\section*{A bottom coating that reflects nothing}

A bottom coating lies between a photoresist and its substrate, and its task is to leave no returning wave in the resist. The smallest model of this problem has three media, two plane interfaces and two plane waves inside the coating, one running down and one running up. At each prompt marked \textbf{Predict}, write down an answer before reading on.

\subsection*{The model}

The $z$ axis points down into the wafer. The resist fills $z<0$ and has a real index $n_1>0$. The coating fills $0<z<d$ and has the complex index $N_2=n+ik$. The substrate fills $z>d$ and has the index $N_3=n_3+ik_3$. All media are linear, homogeneous, isotropic and nonmagnetic, with $n,n_3>0$ and $k,k_3\ge 0$.

The light is monochromatic, has the vacuum wavelength $\lambda$ and arrives at normal incidence. We use the time factor $e^{-i\omega t}$ and write $q=2\pi/\lambda$. A downward wave $e^{iqN_2z}$ then decays as $e^{-qkz}$, so a positive extinction coefficient $k$ means absorption. For unit incident amplitude the electric field is
\begin{equation}
E(z)=\begin{cases}
e^{iqn_1z}+r\,e^{-iqn_1z}, & z<0,\\
A\,e^{iqN_2z}+B\,e^{-iqN_2z}, & 0<z<d,\\
\tau\,e^{iqN_3(z-d)}, & z>d.
\end{cases}
\label{eq:field}
\end{equation}
The reflectance is $R=|r|^2$. In the resist, $|E|^2=1+R+2|r|\cos(2qn_1z-\arg r)$. This standing wave has the contrast $V=2|r|/(1+R)$, defined as the difference between maximum and minimum divided by their sum. Removing the standing wave therefore means making $r$ zero.

The setting for the numbers is an organic coating under an ArF resist on silicon, at $\lambda=193$~nm. We represent it by a model with the assumed indices $n_1=1.7$ and $N_3=0.9+2.8\,i$. All numerical results belong to this model.

\subsection*{Step 1: solve for the four amplitudes}

\paragraph{Predict.} The unknowns are $r$, $A$, $B$ and $\tau$. Which equations fix them, and does the ratio $B/A$ depend on the resist?

\medskip
The tangential electric and magnetic fields are continuous at each interface. In nonmagnetic media this makes $E$ and $dE/dz$ continuous, which gives four equations. With $\beta=qN_2d$ they are
\begin{equation}
1+r=A+B,\qquad n_1(1-r)=N_2(A-B),
\label{eq:top}
\end{equation}
\begin{equation}
Ae^{i\beta}+Be^{-i\beta}=\tau,\qquad N_2\left(Ae^{i\beta}-Be^{-i\beta}\right)=N_3\tau .
\label{eq:bottom}
\end{equation}
Define the two interface coefficients and the round-trip factor
\begin{equation}
r_{12}=\frac{n_1-N_2}{n_1+N_2},\qquad
r_{23}=\frac{N_2-N_3}{N_2+N_3},\qquad
w=e^{2i\beta}=e^{4\pi iN_2d/\lambda}.
\label{eq:defs}
\end{equation}
Eliminating $\tau$ from \eqref{eq:bottom} gives $B/A=r_{23}w$, which does not contain the resist index. Dividing the second equation of \eqref{eq:top} by the first and solving for $r$ gives the closed form
\begin{equation}
r=\frac{r_{12}+r_{23}w}{1+r_{12}r_{23}w}.
\label{eq:r}
\end{equation}
The denominator cannot vanish. Indeed, $|N_2+N_3|^2-|N_2-N_3|^2=4(nn_3+kk_3)>0$ shows that $|r_{23}|<1$, the same argument gives $|r_{12}|<1$, and $|w|\le 1$ because $k\ge0$.

For $d=0$, equation \eqref{eq:r} reduces to $r=(n_1-N_3)/(n_1+N_3)$. The uncoated model substrate thus has $R=58.1$\,\% and a standing-wave contrast $V=0.964$.

\subsection*{Step 2: ask for zero}

\paragraph{Predict.} Does a very thick absorbing coating give $r=0$? If not, what must the wave returning from the substrate do?

\medskip
For $k>0$ and $d\to\infty$ the factor $w$ tends to zero, so $r$ tends to $r_{12}$. This limit is not zero, since an absorbing coating cannot have the real index $n_1$. The absorption that hides the substrate also makes the top of the coating reflect, and the wave from below is needed to cancel that reflection.

From here on let $N_2\ne n_1$ and $N_2\ne N_3$, so that both interfaces reflect. By \eqref{eq:r}, $r=0$ if and only if $r_{23}w=-r_{12}$, that is,
\begin{equation}
\boxed{\;\exp\!\left(\frac{4\pi iN_2d}{\lambda}\right)=-\frac{r_{12}}{r_{23}}\;}
\label{eq:zero}
\end{equation}

\paragraph{Predict.} Condition \eqref{eq:zero} looks like the cancellation of two beams. Have the repeated reflections inside the coating been lost?

\medskip
They are included. Because $|r_{12}r_{23}w|<1$, equation \eqref{eq:r} can be expanded in a geometric series,
\begin{equation}
r=r_{12}+(1-r_{12}^2)\,r_{23}w\sum_{j=0}^{\infty}\left(-r_{12}r_{23}w\right)^j ,
\label{eq:series}
\end{equation}
whose term $j$ has made $j+1$ round trips. When $r_{23}w=-r_{12}$, the sum equals $1/(1-r_{12}^2)$. It cancels the factor $1-r_{12}^2$ for crossing the top interface down and up, so that all the returning beams together contribute $-r_{12}$.

\subsection*{Step 3: count the conditions}

\paragraph{Predict.} The coating has three real parameters, $n$, $k$ and $d$. How many remain free once \eqref{eq:zero} is imposed?

\medskip
Write $w=e^{-a+i\varphi}$, with the round-trip attenuation and phase
\begin{equation}
a=\frac{4\pi kd}{\lambda},\qquad \varphi=\frac{4\pi nd}{\lambda}.
\label{eq:aphi}
\end{equation}
The modulus and the argument of \eqref{eq:zero} give two real conditions,
\begin{equation}
a=L\equiv\ln\left|\frac{r_{23}}{r_{12}}\right|,\qquad
\varphi=\theta+2\pi m,\qquad
\theta\equiv\arg\left(-\frac{r_{12}}{r_{23}}\right),
\label{eq:two}
\end{equation}
where we take $0\le\theta<2\pi$ and call the integer $m\ge0$ the order. The first condition matches the strengths of the two contributions, and the second puts them in opposition. Since $a\ge0$, a solution requires $|r_{23}|\ge|r_{12}|$.

Neither $L$ nor $\theta$ contains $d$, and \eqref{eq:aphi} gives $a/\varphi=k/n$. The thickness therefore drops out of one equation and follows from the other:
\begin{equation}
L=\frac{k}{n}\,(\theta+2\pi m),\qquad
d=\frac{\lambda}{4\pi n}\,(\theta+2\pi m).
\label{eq:design}
\end{equation}
One continuous parameter and the order are left to choose. If we choose $n$ and $m$, the first equation of \eqref{eq:design} is one real equation for $k$, which also enters $L$ and $\theta$. The second then gives $d$.

\subsection*{Step 4: try a transparent coating}

\paragraph{Predict.} Spend the free parameter on $k=0$. Can some real index $n$ cancel the reflection of the model substrate?

\medskip
With $k=0$ the attenuation vanishes, and \eqref{eq:two} demands $|r_{12}|=|r_{23}|$. From \eqref{eq:defs},
\begin{equation}
1-|r_{12}|^2=\frac{4nn_1}{(n+n_1)^2},\qquad
1-|r_{23}|^2=\frac{4nn_3}{(n+n_3)^2+k_3^2}.
\label{eq:moduli}
\end{equation}
Equating the two expressions, dividing by $4n$ and clearing the denominators leaves an equation in which the terms linear in $n$ cancel. For $n_3\ne n_1$ the result is
\begin{equation}
n^2=n_1n_3-\frac{n_1k_3^2}{n_1-n_3}.
\label{eq:clear}
\end{equation}
On a transparent substrate this gives $n=\sqrt{n_1n_3}$. Then $r_{12}=r_{23}$ and $\theta=\pi$, so that $d=(2m+1)\lambda/(4n)$: the quarter-wave coating is a special case of \eqref{eq:zero}.

For the model substrate, however, the right side of \eqref{eq:clear} is $-15.1$, and no real $n$ has a negative square. No transparent single coating of any thickness gives zero reflection here, so the coating has to absorb.

\subsection*{Step 5: an absorbing coating on a mirror}

The substrate parameters disappear in the limit $|N_3|\to\infty$, a perfect mirror with $r_{23}=-1$. Condition \eqref{eq:zero} becomes $r_{12}=w$.

\paragraph{Predict.} Is the thinnest nonreflecting coating on a mirror thinner than a quarter wave, $\lambda/(4n)$, equal to it, or thicker?

\medskip
Inverting the definition of $r_{12}$ gives $N_2=n_1(1-w)/(1+w)$. Multiply numerator and denominator by $1+w^*$, insert $w=e^{-a+i\varphi}$ and separate the real and imaginary parts:
\begin{equation}
n=\frac{n_1\sinh a}{\cosh a+\cos\varphi},\qquad
k=\frac{-n_1\sin\varphi}{\cosh a+\cos\varphi},\qquad
d=\frac{\lambda\varphi}{4\pi n}.
\label{eq:mirror}
\end{equation}
These values must also satisfy $k/n=a/\varphi$, which separates into
\begin{equation}
a\sinh a=-\varphi\sin\varphi .
\label{eq:curve}
\end{equation}
For $a>0$ the left side is positive and rises monotonically from zero to infinity. Each $\varphi>0$ with $\sin\varphi<0$ therefore has one solution $a>0$, and the other positive phases have none. The allowed intervals are $(2m+1)\pi<\varphi<(2m+2)\pi$. In the lowest order the coating is thus thicker than a quarter wave and thinner than a half wave.

Equations \eqref{eq:mirror} and \eqref{eq:curve} list all the absorbing coatings that cancel the reflection of a mirror. They form one curve for each order, with $\varphi$ as the free parameter, in agreement with the count of Step 3.

At $\varphi=3\pi/2$ the formulas shorten to
\begin{equation}
a\sinh a=\frac{3\pi}{2},\qquad
n=n_1\tanh a,\qquad
k=\frac{n_1}{\cosh a},\qquad
d=\frac{3\lambda}{8n}.
\label{eq:point}
\end{equation}
The root is $a=1.73$, which gives $n=1.60$, $k=0.585$ and $d=45.3$~nm. Under the model resist, this film turns a perfect mirror into a surface that returns no light.

\subsection*{Step 6: return to the model substrate}

Now restore the finite $N_3$ and choose the assumed real index $n=1.8$ for the coating. The ratio in \eqref{eq:zero} is
\begin{equation}
-\frac{r_{12}}{r_{23}}=\frac{(N_2-n_1)(N_2+N_3)}{(N_2+n_1)(N_2-N_3)} .
\label{eq:ratio}
\end{equation}
Since $n>n_1$ and $n>n_3$, all four factors have positive real parts, and their arguments are principal arctangents. Hence
\begin{equation}
L(k)=\frac12\ln\frac{\left[(n-n_3)^2+(k-k_3)^2\right]\left[(n+n_1)^2+k^2\right]}{\left[(n+n_3)^2+(k+k_3)^2\right]\left[(n-n_1)^2+k^2\right]},
\label{eq:L}
\end{equation}
\begin{equation}
\begin{aligned}
\theta(k)={}&\arctan\frac{k}{n-n_1}-\arctan\frac{k}{n+n_1}\\
&+\arctan\frac{k_3+k}{n+n_3}+\arctan\frac{k_3-k}{n-n_3}.
\end{aligned}
\label{eq:theta}
\end{equation}
For $0\le k\le1$ this angle lies between $0$ and $3\pi/2$, within the range adopted in \eqref{eq:two}.

\paragraph{Predict.} Does every order have a solution? Will a higher order need a larger or a smaller $k$?

\medskip
Consider the difference $L-k(\theta+2\pi m)/n$, which is continuous in $k$. At $k=0$ it equals $3.28$ for every order. At $k=1$ it equals $-1.36$ for $m=0$, and it decreases as $m$ grows. By the intermediate value theorem every order has a root between $0$ and $1$. Solving \eqref{eq:design} for the first three orders gives the following designs.

\begin{center}
\begin{tabular}{cccccc}
\hline
$m$ & $k$ & $d$ (nm) & $|r_{12}|$ & $|r_{23}|$ & $e^{-a}$\\
\hline
0 & 0.614 & 28.3 & 0.175 & 0.543 & 0.322\\
1 & 0.344 & 81.5 & 0.102 & 0.631 & 0.161\\
2 & 0.248 & 134.5 & 0.0761 & 0.665 & 0.114\\
\hline
\end{tabular}
\end{center}

In each row $|r_{23}|e^{-a}=|r_{12}|$, as the modulus condition requires. The thicker designs need a smaller $k$, and their top interface reflects less. The thinnest design exceeds the quarter-wave thickness of $26.8$~nm because its angle, $\theta=3.32$~rad, exceeds $\pi$.

\paragraph{Predict.} With $r=0$, does the coating absorb all the light?

\medskip
Setting $r=0$ and $B/A=-r_{12}$ in \eqref{eq:top} gives $A=1/(1-r_{12})$, and \eqref{eq:bottom} gives $\tau=Ae^{i\beta}(1+r_{23})$. The energy flux of a single travelling wave is proportional to the real part of the index times $|E|^2$. The fraction entering the substrate is therefore
\begin{equation}
T=\frac{n_3}{n_1}\,|\tau|^2=\frac{n_3}{n_1}\,e^{-a}\left|\frac{1+r_{23}}{1-r_{12}}\right|^2 .
\label{eq:T}
\end{equation}
For $m=0$ it is $11.4$\,\%, and by energy conservation the coating absorbs the remaining $88.6$\,\%. Zero reflection does not require an opaque coating.

\paragraph{Predict.} Starting from a design in the table, add a thickness $\Delta d$ of the same absorbing material. Can $R$ stay at zero?

\medskip
The added thickness multiplies $w$ by $e^{i\delta}$, with $\delta=4\pi N_2\Delta d/\lambda$. Then $r_{23}w=-r_{12}e^{i\delta}$, and \eqref{eq:r} becomes
\begin{equation}
r=\frac{r_{12}\left(1-e^{i\delta}\right)}{1-r_{12}^2\,e^{i\delta}} .
\label{eq:error}
\end{equation}
For $k>0$ and $\Delta d\ne0$ we have $|e^{i\delta}|\ne1$, so $r$ cannot vanish. A given absorbing material thus has at most one nonreflecting thickness, and the rows of the table are three different materials. An excess of $\Delta d=2$~nm gives $R=0.16$\,\%, $0.055$\,\% and $0.031$\,\% for $m=0$, $1$ and $2$. Making the first material infinitely thick gives $R=|r_{12}|^2=3.1$\,\%.

Each material reaches zero reflection at just one thickness, $d=28.3$, $81.5$ or $134.5$~nm, and its other minima stay above zero. The curves show $|r|=\sqrt{R}$ from \eqref{eq:r} against $d$ on the model substrate, with $n=1.8$ and with $k$ held at $0.614$, $0.344$ and $0.248$ for $m=0$, $1$ and $2$. All three start at the uncoated value $0.762$, and as the coating thickens each oscillates ever more weakly about its own limit $|r_{12}|$, which is marked for the first material.

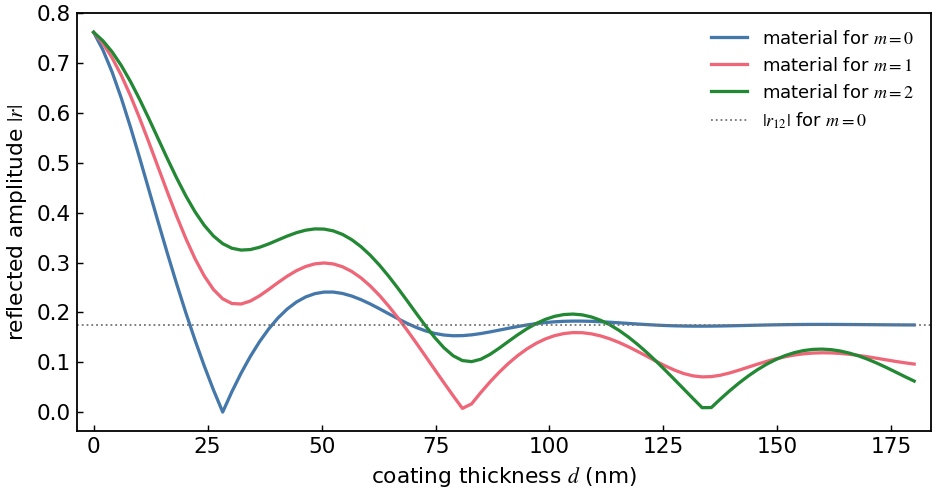

\subsection*{Step 7: compare with the general statement}

\paragraph{Predict.} Which steps change if the resist absorbs and has a finite thickness, and further planar layers lie under the coating?

\medskip
Keep normal incidence, a single wavelength and linear, homogeneous, isotropic, nonmagnetic layers. The coating still carries two waves. Whatever lies below it enters through the ratio
\begin{equation}
Y=\left.\frac{1}{iqE}\,\frac{dE}{dz}\right|_{z=d},
\label{eq:Y}
\end{equation}
which is continuous across the interface and is fixed by the lower layers. Equations \eqref{eq:bottom} hold with $Y$ in place of $N_3$, so $r_{23}$ becomes $(N_2-Y)/(N_2+Y)$, which we take to be finite and nonzero.

An absorbing resist replaces $n_1$ by a complex $N_1\ne N_2$ in \eqref{eq:top} and in $r_{12}$. For a resist of finite thickness, $r$ is the ratio of the upward to the downward amplitude at $z=0$. The equations are linear, so the upper surface of the resist rescales both amplitudes and leaves this ratio unchanged.

Equation \eqref{eq:r} therefore keeps its form, and $r=0$ requires its numerator to vanish. When it does, the denominator is $1-r_{12}^2=4N_1N_2/(N_1+N_2)^2\ne0$, so condition \eqref{eq:zero} is again necessary and sufficient. The general stack obeys the same two real conditions \eqref{eq:two} as the three-medium model. Once the real index and the order are chosen, the extinction coefficient must be a root of the first equation of \eqref{eq:design}, and the second fixes the thickness.